\section*{Quartic distortion constant of a linear molecule and its bounds}

A rotating molecule stretches, its moment of inertia grows, and its rotational energy falls below that of a rigid rotor with the same angular momentum. For a linear molecule in its vibrational ground state we write the term values, which are the energies divided by $hc$, as
\begin{equation}
F(J)=F(0)+B_0X-D_0X^2+\dots,\qquad X=J(J+1),
\label{eq:term}
\end{equation}
where $J$ is the rotational quantum number. The minus sign is a convention that makes a lowering of the levels correspond to a positive $D_0$. We derive the leading part $D_e$ of $D_0$, called the equilibrium quartic distortion constant, from the masses, the equilibrium geometry and the harmonic force field. We then bound it by the lowest and highest stretching wavenumbers.

\section{Premises and conventions}

\begin{enumerate}
\item The molecule consists of $N\ge2$ point atoms of masses $m_i$. They move without external fields on one smooth Born--Oppenheimer potential $V$, which belongs to a nondegenerate $^1\Sigma$ electronic state. The potential is invariant under translations, rotations, inversion and the exchange of identical atoms.
\item $V$ has a minimum at a linear geometry, and we set $V=0$ there. The matrix of second derivatives of $V$ is positive definite on the $3N-5$ internal displacements, so all harmonic frequencies are real and nonzero. Cubic and higher terms of $V$ are allowed.
\item The results are coefficients of power series. The classical series runs in the square of the angular momentum, about zero. The quantum series is the perturbation series at fixed $J$ in the parameter $\varepsilon=(2B_e/\bar\omega)^{1/2}$, where $B_e$ is the rotational constant defined below and $\bar\omega$ is any one of the harmonic wavenumbers.
\end{enumerate}

The letter $c$ without a subscript is the speed of light. The constants $B$, $D$ and $\omega$ are wavenumbers. The molecular axis is the $z$ axis, the atoms are numbered in order along it, and the origin is the centre of mass. With equilibrium positions $z_i^e$,
\begin{equation}
\sum_i m_iz_i^e=0,\qquad
I_e=\sum_i m_i\,(z_i^e)^2,\qquad
hcB_e=\frac{\hbar^2}{2I_e}.
\label{eq:equil}
\end{equation}
Sums over $i$ run over the $N$ atoms. Sums over $k$ run over the stretching modes, which we construct first.

\section{The stretching modes}

A rotation by $180^\circ$ about the $z$ axis reverses all transverse displacements and leaves the axial ones unchanged. Since $V$ is invariant under this rotation, its Taylor series about any collinear geometry has no term linear in the transverse displacements. This has two consequences. At a collinear geometry the force on each atom points along the axis. Also, the matrix of second derivatives has no element that connects an axial with a transverse displacement, so the stretching modes can be found separately from the bending modes. Axial displacements are unchanged by rotations about the axis and by reflections in planes that contain it, so the stretches have the symmetry species $\Sigma^+$.

Define the mass-weighted axial displacements and the force-constant matrix at equilibrium by
\begin{equation}
q_i=\sqrt{m_i}\,(z_i-z_i^e),\qquad
K_{ij}=\left(\frac{\partial^2V}{\partial q_i\,\partial q_j}\right)_e .
\end{equation}
The matrix $K$ is real and symmetric, so it has an orthonormal basis of $N$ eigenvectors. A rigid translation along the axis leaves $V$ unchanged. The unit vector $\mathbf t$ with components $t_i=(m_i/M)^{1/2}$, where $M=\sum_i m_i$, is therefore an eigenvector with eigenvalue zero. The other $N-1$ eigenvectors $\mathbf e_k$ are the stretching modes, and their eigenvalues $\lambda_k$ are positive by premise 2:
\begin{equation}
K\mathbf e_k=\lambda_k\mathbf e_k,\qquad
\mathbf e_k\cdot\mathbf t=0,\qquad
\hbar\sqrt{\lambda_k}=hc\,\omega_k .
\label{eq:modes}
\end{equation}
The last relation defines the harmonic wavenumbers $\omega_k$.

Keeping the centre of mass at the origin means $\mathbf t\cdot\mathbf q=0$. The displacement vector is then a combination of the $\mathbf e_k$, whose coefficients are the normal coordinates $Q_k$. For collinear geometries,
\begin{equation}
\mathbf q=\sum_kQ_k\mathbf e_k,\qquad
V=\frac12\sum_k\lambda_kQ_k^2+O(Q^3).
\label{eq:V}
\end{equation}

\section{The moment of inertia and a sum rule}

Collect the mass-weighted equilibrium positions in a vector $\boldsymbol\xi$ with components $\xi_i=\sqrt{m_i}\,z_i^e$. The first two relations of \eqref{eq:equil} become $\boldsymbol\xi\cdot\mathbf t=0$ and $|\boldsymbol\xi|^2=I_e$. Being orthogonal to $\mathbf t$, the vector $\boldsymbol\xi$ lies in the space spanned by the stretching modes:
\begin{equation}
\boldsymbol\xi=\sqrt{I_e}\,\sum_kc_k\mathbf e_k,\qquad
c_k=\frac{\boldsymbol\xi\cdot\mathbf e_k}{\sqrt{I_e}} .
\label{eq:ck}
\end{equation}
Take the squared length of both sides of the first equation. The $\mathbf e_k$ are orthonormal, so $I_e=I_e\sum_kc_k^2$, which is the sum rule
\begin{equation}
\sum_kc_k^2=1 .
\label{eq:sumrule}
\end{equation}
A uniform dilation $z_i=(1+\sigma)z_i^e$ has the displacement vector $\mathbf q=\sigma\boldsymbol\xi$. Thus $c_k$ is the cosine of the angle between mode $k$ and the uniform dilation, measured in mass-weighted coordinates. Its sign changes with the arbitrary sign of $\mathbf e_k$, while $c_k^2$ does not.

For a collinear geometry, the moment of inertia about a perpendicular axis through the centre of mass is $I=\sum_im_iz_i^2=|\boldsymbol\xi+\mathbf q|^2$. Inserting \eqref{eq:V} and \eqref{eq:ck} and using the sum rule gives
\begin{equation}
I=\sum_k\left(\sqrt{I_e}\,c_k+Q_k\right)^2
 =I_e+2\sqrt{I_e}\sum_kc_kQ_k+\sum_kQ_k^2 .
\label{eq:I}
\end{equation}
Differentiation at equilibrium identifies $c_k$ as a normalised derivative of the moment of inertia:
\begin{equation}
a_k\equiv\left(\frac{\partial I}{\partial Q_k}\right)_e=2\sqrt{I_e}\,c_k,
\qquad
c_k=\frac{1}{2\sqrt{I_e}}\left(\frac{\partial I}{\partial Q_k}\right)_e .
\label{eq:ak}
\end{equation}

\section{Balance of centrifugal and restoring forces}

Let the molecule rotate classically, with constant angular velocity $\Omega$, about an axis through the centre of mass and perpendicular to $z$. We look for a collinear geometry that is at rest in the rotating frame. Atoms at rest in that frame feel no Coriolis force. The centrifugal force on atom $i$ is $m_i\Omega^2z_i$ and points along the molecular axis, as does the force from $V$. The transverse equations of motion are therefore satisfied with no bending, and the axial ones read
\begin{equation}
\frac{\partial V}{\partial z_i}=m_i\Omega^2z_i,
\qquad\text{or}\qquad
\frac{\partial V}{\partial q_i}=\Omega^2(\xi_i+q_i).
\end{equation}
The projection of these equations on $\mathbf t$ is satisfied identically: the left side vanishes by translational invariance, and the right side because the centre of mass is at the origin. The projection on $\mathbf e_k$ gives, with \eqref{eq:I},
\begin{equation}
\frac{\partial V}{\partial Q_k}
=\Omega^2\left(\sqrt{I_e}\,c_k+Q_k\right)
=\frac{\Omega^2}{2}\,\frac{\partial I}{\partial Q_k}.
\label{eq:balance}
\end{equation}

Rotational levels are labelled by angular momentum, so we eliminate $\Omega$ in favour of $L=I\Omega$. Write $u=L^2$, so that $\Omega^2=u/I^2$. Equation \eqref{eq:balance} then states that the energy
\begin{equation}
U(Q;u)=\frac{u}{2I(Q)}+V(Q)
\label{eq:U}
\end{equation}
is stationary with respect to each $Q_k$ at fixed $u$. At $u=0$ this condition is solved by $Q=0$, where the matrix of second derivatives of $U$ is diagonal with the nonzero entries $\lambda_k$. By the implicit function theorem there is, for small $u$, a unique smooth solution $Q^*(u)$ that starts at the origin, and it is of order $u$.

To first order in $u$, the left side of \eqref{eq:balance} is $\lambda_kQ_k^*$. The right side already carries the factor $u$, so it can be evaluated at equilibrium, where it equals $(u/I_e^2)\sqrt{I_e}\,c_k$. Hence
\begin{equation}
Q_k^*=\frac{u\,c_k}{I_e^{3/2}\lambda_k}+O(u^2).
\label{eq:Qstar}
\end{equation}
Substitution in \eqref{eq:I} gives the moment of inertia of the stretched molecule,
\begin{equation}
I(Q^*)=I_e+\frac{2uS}{I_e}+O(u^2),\qquad
S\equiv\sum_k\frac{c_k^2}{\lambda_k}.
\label{eq:S}
\end{equation}
The kinetic and potential parts of \eqref{eq:U} follow from \eqref{eq:S} and from \eqref{eq:V} with \eqref{eq:Qstar}:
\begin{equation}
\frac{u}{2I(Q^*)}=\frac{u}{2I_e}-\frac{u^2S}{I_e^3}+O(u^3),\qquad
V(Q^*)=\frac{u^2S}{2I_e^3}+O(u^3).
\end{equation}
At order $u^2$, the energy stored in the bonds cancels half of the decrease in kinetic energy. The total is
\begin{equation}
E(u)=\frac{u}{2I_e}-\frac{S}{2I_e^3}\,u^2+O(u^3).
\label{eq:Eu}
\end{equation}
The cubic terms of $V$ are of order $u^3$ at $Q^*$. The second-order part of $Q^*$ and the quadratic term of \eqref{eq:I} contribute nothing to the energy through order $u^2$. The coefficient of $u^2$ is therefore independent of the anharmonic force constants.

Now set $u=\hbar^2X$; the next section justifies this substitution for the leading part of $D_0$. The first term of \eqref{eq:Eu} becomes $hcB_eX$, and the second becomes $-hcD_eX^2$ with
\begin{equation}
hcD_e=\frac{\hbar^4S}{2I_e^3}
=4\left(\frac{\hbar^2}{2I_e}\right)^{3}\sum_k\frac{c_k^2}{\hbar^2\lambda_k}.
\label{eq:DS}
\end{equation}
By \eqref{eq:equil} the bracket is $hcB_e$, and by \eqref{eq:modes} $\hbar^2\lambda_k=(hc\,\omega_k)^2$. Dividing by $hc$ gives the result
\begin{equation}
\boxed{\;D_e=4B_e^3\sum_k\frac{c_k^2}{\omega_k^2},\qquad \sum_kc_k^2=1,\;}
\label{eq:De}
\end{equation}
where the sums run over the $N-1$ stretches of species $\Sigma^+$.

\section{The same coefficient in quantum mechanics}

For a linear equilibrium geometry, with the rotating axes fixed by the Eckart conditions, the Hamiltonian of premise 1 takes Watson's form for linear molecules,
\begin{equation}
H=\frac12\sum_\nu P_\nu^2+V
+\frac{\hbar^2}{2I'}\left[(J_x-\ell_x)^2+(J_y-\ell_y)^2\right].
\label{eq:watson}
\end{equation}
Here $\nu$ runs over all $3N-5$ normal coordinates, including the bends, and $P_\nu$ are the conjugate momenta. The $J_\alpha$ and $\ell_\alpha$ are the components of the total and the vibrational angular momentum in units of $\hbar$. The $\ell_\alpha$ are bilinear in the normal coordinates and momenta and commute with the $J_\alpha$. The allowed states satisfy $J_z=\ell_z$. Watson's effective moment of inertia is
\begin{equation}
I'=\frac{1}{I_e}\Big(I_e+\frac12\sum_ka_kQ_k\Big)^2=I_e(1+s)^2,
\qquad s=\frac{1}{\sqrt{I_e}}\sum_kc_kQ_k,
\end{equation}
where the second form uses \eqref{eq:ak}. On the allowed states $J_x^2+J_y^2=X-\ell_z^2$, so the last term of \eqref{eq:watson} is
\begin{equation}
\frac{hcB_e}{(1+s)^2}
\left[X-2(J_x\ell_x+J_y\ell_y)+\ell_x^2+\ell_y^2-\ell_z^2\right].
\label{eq:Hrot}
\end{equation}

To order the terms, multiply all masses by a common factor $\kappa$ while keeping $V$ fixed. Then $B_e\propto\kappa^{-1}$, $\bar\omega\propto\kappa^{-1/2}$ and $\varepsilon\propto\kappa^{-1/4}$, while the $c_k$ and the ratios of the wavenumbers do not change. The harmonic matrix element of a normal coordinate between the ground state and the state with one quantum in mode $k$ obeys
\begin{equation}
|\langle1_k|Q_k|0\rangle|^2=\frac{\hbar}{2\sqrt{\lambda_k}}=I_e\,\frac{B_e}{\omega_k}.
\label{eq:element}
\end{equation}
Thus $s$ is of order $\varepsilon$, as is each displacement relative to the size of the molecule. In the energy unit $hc\bar\omega$, a term of degree $n$ in $V$ is then of order $\varepsilon^{n-2}$, and $hcB_e$ is of order $\varepsilon^2$.

Take the harmonic oscillators plus the constant $hcB_eX$ as the unperturbed Hamiltonian. For given $J$ and given orientation in space its ground state is nondegenerate and has $\ell_z=0$. Its excitation energies are of order one in our unit and do not depend on $J$. The perturbation has three parts.

\begin{enumerate}
\item The centrifugal terms $hcB_eX(-2s+3s^2-\dots)$ each carry one power of $X$. The first, $H_1=-2hcB_eXs$, is of order $\varepsilon^3$. The others are of order $\varepsilon^4$ or higher.
\item The Coriolis terms, which contain $J_x\ell_x+J_y\ell_y$, are of order $\varepsilon^2$ or higher. Each changes the eigenvalue $l$ of $\ell_z$ by one, with a matrix element proportional to $[X-l(l\pm1)]^{1/2}$. A chain of matrix elements that starts and ends at $l=0$ takes each step upward as often as downward, so the square roots occur in equal pairs. One power of $X$ therefore requires two Coriolis factors, which together are of order $\varepsilon^4$ or higher.
\item The anharmonic terms of $V$ and the terms of \eqref{eq:Hrot} quadratic in the $\ell_\alpha$ carry no power of $X$. They are of order $\varepsilon$ or higher.
\end{enumerate}

Each term of the Rayleigh--Schr\"odinger series is a product of such closed chains divided by excitation energies. By the list above, each power of $X$ costs at least $\varepsilon^3$, and any further factor raises the order. The coefficient of $X^2$ therefore begins at order $\varepsilon^6$, and at that order it comes from two factors $H_1$ and no other factor. This is the second-order energy of $H_1$.

Since $H_1$ is linear in the $Q_k$, it connects the ground state to the states $|1_k\rangle$, which lie higher by $\hbar\sqrt{\lambda_k}$. With \eqref{eq:element},
\begin{equation}
E^{(2)}=-\sum_k\frac{4(hcB_e)^2X^2c_k^2}{I_e}\,
\frac{\hbar}{2\sqrt{\lambda_k}}\,\frac{1}{\hbar\sqrt{\lambda_k}}
=-\frac{\hbar^4S}{2I_e^3}\,X^2 .
\end{equation}
This equals $-hcD_eX^2$ with $D_e$ from \eqref{eq:DS}. The constant $D_0$ of \eqref{eq:term} is thus \eqref{eq:De} plus terms of higher order in $\varepsilon$.

\section{The bounds}

The numbers $c_k^2$ are non-negative and add up to one. Equation \eqref{eq:De} therefore makes $D_e/(4B_e^3)$ a weighted mean of the $\omega_k^{-2}$. Let $\omega_{\min}$ and $\omega_{\max}$ be the smallest and largest harmonic wavenumbers among the stretches; the bending wavenumbers do not enter. Using the sum rule, we can write
\begin{equation}
\frac{4B_e^3}{\omega_{\min}^2}-D_e
=4B_e^3\sum_kc_k^2\left(\frac1{\omega_{\min}^2}-\frac1{\omega_k^2}\right),
\end{equation}
\begin{equation}
D_e-\frac{4B_e^3}{\omega_{\max}^2}
=4B_e^3\sum_kc_k^2\left(\frac1{\omega_k^2}-\frac1{\omega_{\max}^2}\right).
\end{equation}
Every term on the right sides is non-negative, so
\begin{equation}
\boxed{\;\frac{4B_e^3}{\omega_{\max}^2}\le D_e\le\frac{4B_e^3}{\omega_{\min}^2}.\;}
\label{eq:bounds}
\end{equation}
In particular $D_e$ is positive. Read in reverse, \eqref{eq:bounds} says that the wavenumber $(4B_e^3/D_e)^{1/2}$ lies between the lowest and the highest stretching wavenumber.

A sum of non-negative terms vanishes if and only if each term does. The upper bound is therefore reached if and only if every mode with $c_k\ne0$ has $\omega_k=\omega_{\min}$, and the lower bound if and only if every such mode has $\omega_k=\omega_{\max}$. In either case \eqref{eq:ck} shows that $\boldsymbol\xi$ is an eigenvector of $K$: the uniform dilation is itself a normal mode. Modes with $c_k=0$ drop out of both sums, so \eqref{eq:bounds} remains true when $\omega_{\min}$ and $\omega_{\max}$ are taken among the modes with $c_k\ne0$.

\section{Bond coordinates and a sharper lower bound}

Let $r_j=z_{j+1}-z_j$ be the $N-1$ bond lengths and $\delta\mathbf r$ the vector of their changes. Write the harmonic potential as $\frac12\,\delta\mathbf r^{\mathsf T}\mathsf f\,\delta\mathbf r$, which defines the matrix $\mathsf f$ of bond force constants, and let $g_j=(\partial I/\partial r_j)_e$. The bond changes are linear in the normal coordinates, $\delta\mathbf r=A\mathbf Q$. The square matrix $A$ is invertible, because an axial displacement that changes no bond is a translation, and translations have been removed.

With $\Lambda$ the diagonal matrix of the $\lambda_k$, comparison with \eqref{eq:V} gives $\Lambda=A^{\mathsf T}\mathsf fA$. The chain rule gives $\mathbf a=A^{\mathsf T}\mathbf g$ for the derivatives \eqref{eq:ak}. Then $4I_eS=\mathbf a^{\mathsf T}\Lambda^{-1}\mathbf a=\mathbf g^{\mathsf T}\mathsf f^{-1}\mathbf g$, and \eqref{eq:DS} becomes
\begin{equation}
hcD_e=\frac{\hbar^4}{8I_e^4}\,\mathbf g^{\mathsf T}\mathsf f^{-1}\mathbf g .
\label{eq:Dbond}
\end{equation}
This form yields $D_e$ without a normal-mode calculation.

The Cauchy--Schwarz inequality, applied to the sequences $c_k\omega_k$ and $c_k/\omega_k$, gives
\begin{equation}
1=\Big(\sum_kc_k^2\Big)^2\le
\Big(\sum_kc_k^2\omega_k^2\Big)\Big(\sum_k\frac{c_k^2}{\omega_k^2}\Big).
\end{equation}
Define $\omega_d^2=\sum_kc_k^2\omega_k^2$. As a weighted mean of the $\omega_k^2$, it does not exceed $\omega_{\max}^2$. To evaluate it, consider the uniform dilation, for which $Q_k=\sigma\sqrt{I_e}\,c_k$ and $\delta\mathbf r=\sigma\mathbf r_e$, where $\mathbf r_e$ lists the equilibrium bond lengths. Equating the two expressions for its harmonic energy gives $I_e\sum_kc_k^2\lambda_k=\mathbf r_e^{\mathsf T}\mathsf f\,\mathbf r_e$. Hence
\begin{equation}
D_e\ge\frac{4B_e^3}{\omega_d^2}\ge\frac{4B_e^3}{\omega_{\max}^2},
\qquad
(2\pi c\,\omega_d)^2=\frac{\mathbf r_e^{\mathsf T}\mathsf f\,\mathbf r_e}{I_e}.
\end{equation}

\section{Cases in which one mode carries all the weight}

\subsection{Symmetric linear XY$_2$}

Suppose that the molecule has a centre of inversion, with atoms $i$ and $N+1-i$ identical, also in mass, and $z_{N+1-i}^e=-z_i^e$. Inversion combined with the exchange of these atoms acts on the axial displacements as the orthogonal map $(\Pi\mathbf q)_i=-q_{N+1-i}$, whose square is the identity. It leaves $V$ unchanged and so commutes with $K$. The modes can therefore be chosen even ($\Sigma_g^+$) or odd ($\Sigma_u^+$) under $\Pi$. The vector $\boldsymbol\xi$ is even, so for an odd mode
\begin{equation}
\boldsymbol\xi\cdot\mathbf e_k
=(\Pi\boldsymbol\xi)\cdot(\Pi\mathbf e_k)
=-\boldsymbol\xi\cdot\mathbf e_k=0 .
\end{equation}
The $\Sigma_u^+$ stretches thus have $c_k=0$, and both \eqref{eq:De} and \eqref{eq:bounds} can be restricted to the $\Sigma_g^+$ stretches.

For Y--X--Y an even vector satisfies $q_1=-q_3$ and $q_2=0$. There is a single even mode, the symmetric stretch $\mathbf e_1=(-1,0,1)/\sqrt2$. The sum rule forces $c_1^2=1$, and
\begin{equation}
D_e=\frac{4B_e^3}{\omega_1^2},
\label{eq:XY2}
\end{equation}
whatever the wavenumber of the antisymmetric stretch.

Let each bond have length $r_e$, and write the harmonic potential as $\frac12f(\delta r_1^2+\delta r_2^2)+f'\delta r_1\delta r_2$. In the symmetric stretch $\delta r_1=\delta r_2=Q_1/\sqrt{2m_Y}$, so $\lambda_1=(f+f')/m_Y$. With $I_e=2m_Yr_e^2$, equation \eqref{eq:DS} gives
\begin{equation}
hcD_e=\frac{\hbar^4}{16\,m_Y^2\,r_e^6\,(f+f')} .
\end{equation}
The mass of the central atom does not appear, so on a fixed potential an isotopic substitution of X leaves $D_e$ unchanged.

\subsection{Diatomic molecules}

For $N=2$ there is one stretch, of wavenumber $\omega_e$, whether or not the atoms are identical. Its weight is one, and the two bounds in \eqref{eq:bounds} coincide. With the reduced mass $\mu=m_1m_2/(m_1+m_2)$, the bond length $r$ and the force constant $f$, we have $I=\mu r^2$, $Q=\sqrt\mu\,(r-r_e)$ and $\lambda=f/\mu$. Equation \eqref{eq:ak} then gives $a=2\sqrt\mu\,r_e=2\sqrt{I_e}$, in agreement with the sum rule. The result is
\begin{equation}
D_e=\frac{4B_e^3}{\omega_e^2}=\frac{\hbar^4}{2hc\,\mu^2r_e^6f}.
\label{eq:diatomic}
\end{equation}
The last form also follows from \eqref{eq:Dbond} with $g=2\mu r_e$.

For the purely harmonic bond $V=\frac12f(r-r_e)^2$, the classical balance can be carried through without expansion. Put $r=r_e(1+y)$ and $L^2=\hbar^2X$. The condition $f(r-r_e)=L^2/(\mu r^3)$ becomes
\begin{equation}
y(1+y)^3=\eta,\qquad
\eta=\frac{\hbar^2X}{\mu r_e^4f}=\frac{4B_e^2X}{\omega_e^2}=\frac{D_e}{B_e}X .
\label{eq:y}
\end{equation}
The left side increases from zero without limit for $y\ge0$, so each $\eta>0$ has one positive root. Since $\frac12fr_e^2=hcB_eX/\eta$, the energy \eqref{eq:U} at this root is
\begin{equation}
\frac{E}{hc}=B_eX\left[\frac1{(1+y)^2}+\frac{y^2}{\eta}\right]
=B_eX\,\frac{1+2y}{(1+y)^3}.
\end{equation}
Divide the lowering below the rigid rotor by the quartic term $D_eX^2=B_eX\eta$:
\begin{equation}
\rho\equiv\frac{B_eX-E/(hc)}{D_eX^2}
=\frac{1+3y+y^2}{(1+y)^6}=1-3y+O(y^2).
\label{eq:rho}
\end{equation}
The ratio tends to one as $\eta\to0$, which confirms \eqref{eq:diatomic}. For $y>0$ the denominator exceeds the numerator, so for this potential the quartic term overestimates the classical lowering.

\section{Numerical illustration: models of N$_2$ and HCl}

Take two model diatomics with harmonic bonds. The first has the masses of $^{14}$N$_2$, with 14.003 amu for each atom. The second has those of $^{1}$H$^{35}$Cl, 1.008 amu and 34.969 amu. For the N$_2$ model we assume $r_e$ = 1.1 \AA{} and $f$ = 2300 N/m, and for the HCl model we assume $r_e$ = 1.3 \AA{} and $f$ = 500 N/m. These bond lengths and force constants are round model parameters, and the results below belong to the models.

The constant $B_e$ follows from \eqref{eq:equil} with $I_e=\mu r_e^2$, the wavenumber from $\omega_e=(f/\mu)^{1/2}/(2\pi c)$, and $D_e$ from \eqref{eq:diatomic}. The last five rows of the table refer to $J$ = 10, that is $X$ = 110, and the elongation and $\rho$ use the root of \eqref{eq:y}.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & N$_2$ model & HCl model\\
\hline
$\mu$ (amu) & 7.002 & 0.9798\\
$B_e$ (cm$^{-1}$) & 1.990 & 10.18\\
$\omega_e$ (cm$^{-1}$) & 2361 & 2943\\
$\varepsilon=(2B_e/\omega_e)^{1/2}$ & 0.0411 & 0.0832\\
$D_e$ (cm$^{-1}$) & 5.65 × 10⁻⁶ & 4.87 × 10⁻⁴\\
\hline
$B_eX$ (cm$^{-1}$) & 218.9 & 1120\\
$D_eX^2$ (cm$^{-1}$) & 0.0684 & 5.90\\
$\eta$ & 3.12 × 10⁻⁴ & 0.00527\\
elongation $r_ey$ (pm) & 0.0343 & 0.674\\
$\rho$ & 0.9991 & 0.9846\\
\hline
\end{tabular}
\end{center}

At this $J$ the quartic term exceeds the full classical lowering by the fraction $1/\rho-1$, which is 0.094\,\% in the N$_2$ model and 1.6\,\% in the HCl model.

The ratio $\rho$ falls steadily below one as the rotation gets faster, and much sooner for HCl than for N$_2$. The figure shows \eqref{eq:rho} for the two harmonic models, with the masses, $r_e$ and $f$ held fixed and $J$ treated as continuous. For small elongations $\rho\approx1-3(D_e/B_e)X$, and $D_e/B_e$ is 16.9 times as large in the HCl model, so the quartic term alone is accurate over a shorter range of $J$ there.

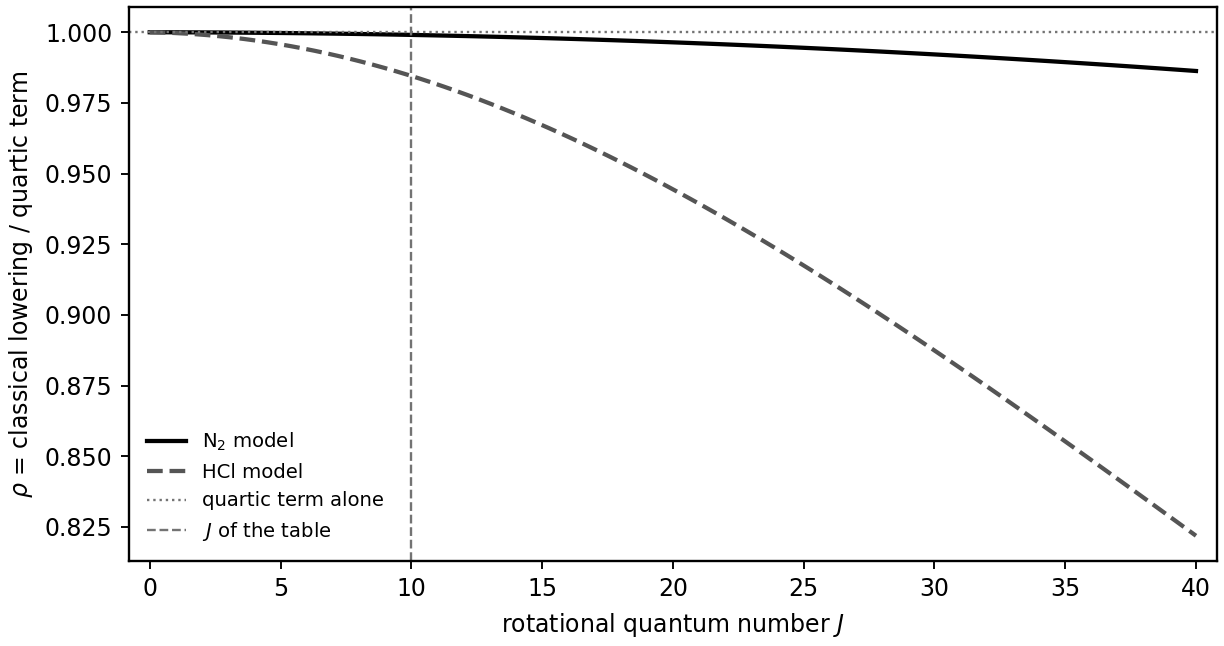

The distortion constant of the HCl model is 86.2 times that of the N$_2$ model. By \eqref{eq:diatomic} this ratio is the product of three factors: 51.1 from $\mu^{-2}$, 4.60 from $f^{-1}$ and 0.367 from $r_e^{-6}$. The smaller reduced mass supplies the largest factor, the softer bond increases the ratio further, and the longer bond reduces it.